# Where a large dopant sits beside an oxygen vacancy

Ceria conducts oxide ions because some of its oxygen sites are empty. Trivalent dopants on the cerium sites create these vacancies, but they also attract them, and a bound vacancy contributes less to the current. It therefore matters whether a dopant prefers the nearest cation shell around a vacancy or the next one out, and how that choice changes with the dopant's size.

One small quantity carries much of the answer: the change in a dopant–oxygen distance when the oxygen shifts towards the vacancy. In the algebra it is a projection with a sign. Here it is as a drawing, for a model fluorite crystal with ceria-like dimensions.

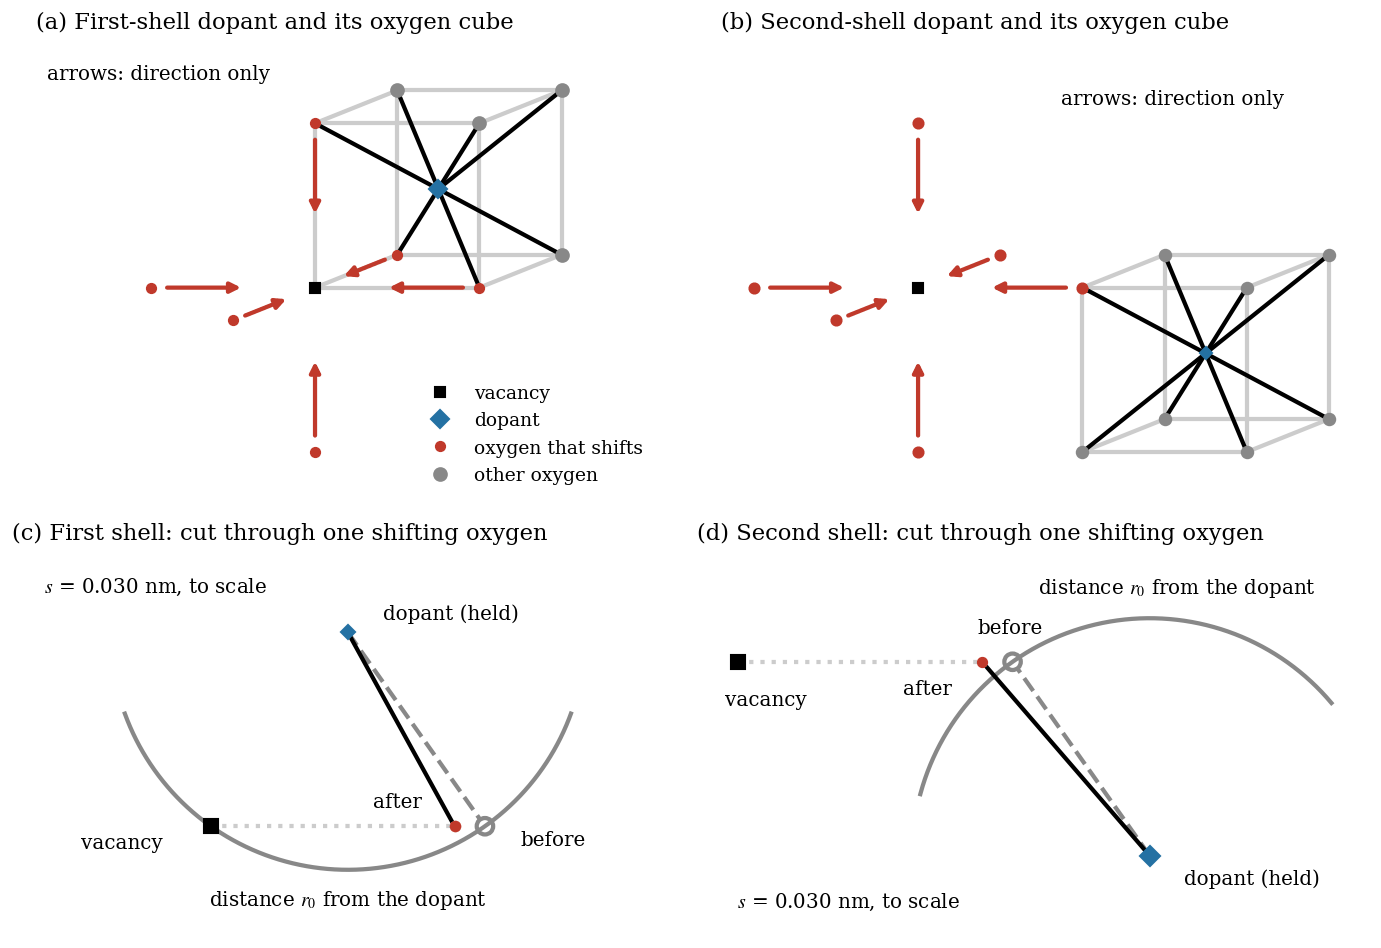

## One shift, two signs

Start with the lower panels. In both, an oxygen moves from the open circle to the red dot, by the same assumed distance $s = 0.030$ nm. The grey arc marks all points at the normal bond length $r_0$ from the dopant. Check on which side of the arc the red dot lands.

In (c) the vacancy lies on the arc too, because the missing oxygen was itself a neighbour of this dopant. The dotted path is part of a chord, and a chord runs inside its circle. Any shift towards the vacancy, short of reaching it, must shorten the bond. In (d) the path leads away from the circle, so every such shift stretches the bond.

The size of the change comes from the slant of the dashed line. Only the part of the shift that lies along the bond counts to first order, a fraction $1/\sqrt3$, or 0.0173 nm.

## Can seven neighbours crowd more than eight?

A first-shell dopant has lost one oxygen neighbour: the black square occupies a corner of its cube in (a). That leaves room for a large ion. The shifting oxygens take room back, and the two effects can be weighed against each other.

Enlarging an ion slightly costs energy in proportion to the total repulsive force its bonds already exert. In this model the repulsion falls off exponentially with a range $\rho = 0.035$ nm. Shortening a bond by $\Delta$ therefore adds roughly $\Delta/\rho$ of a normal bond's force, and a missing bond removes one whole unit. In terms of length, the lost neighbour is worth one $\rho$.

Now count the red corners of the cube in (a), where each one squeezes the dopant, and those of the cube in (b), where each one relieves it. Both raise the cost of a large ion in the first shell relative to the second, so the counts add. Multiply their sum by 0.0173 nm and you get 0.069 nm, about twice $\rho$. The seven remaining neighbours press harder than the eight around a second-shell dopant. Half the shift drawn in (c) and (d) would bring the two sides roughly level.

This estimate holds the dopant still, as the drawing does. Letting a first-shell dopant retreat from the vacancy presses it against the oxygens behind it and, overall, strengthens the effect.

## What this means for a calculation

If the ions are frozen at their ideal sites, only the missing neighbour counts, and a larger dopant appears to favour the first shell more strongly. Relaxation can reverse that trend. A quick screening calculation that omits it risks getting the sign of the size effect wrong, as well as its magnitude.

A reversed trend does not yet settle where the dopant sits. Electrostatic attraction still favours the first shell, by about 0.23 eV in a simple continuum estimate, and the size effect has to exceed that. The balance is delicate: when all ions of a small rigid-ion model crystal are relaxed and the dopant carries its proper charge, the size effect keeps its sign but becomes much weaker. Predicting the site in a real oxide takes a calculation that treats relaxation and charge together.

The drawing does suggest a useful first check, before any dopant has been put in. Relax the undoped host around a vacancy, then list the cation–oxygen distances at each candidate site. Convert each distance into a repulsive force, count the missing oxygen as zero, and add up the forces for each site. The larger total marks the site where a little extra ionic size will cost more.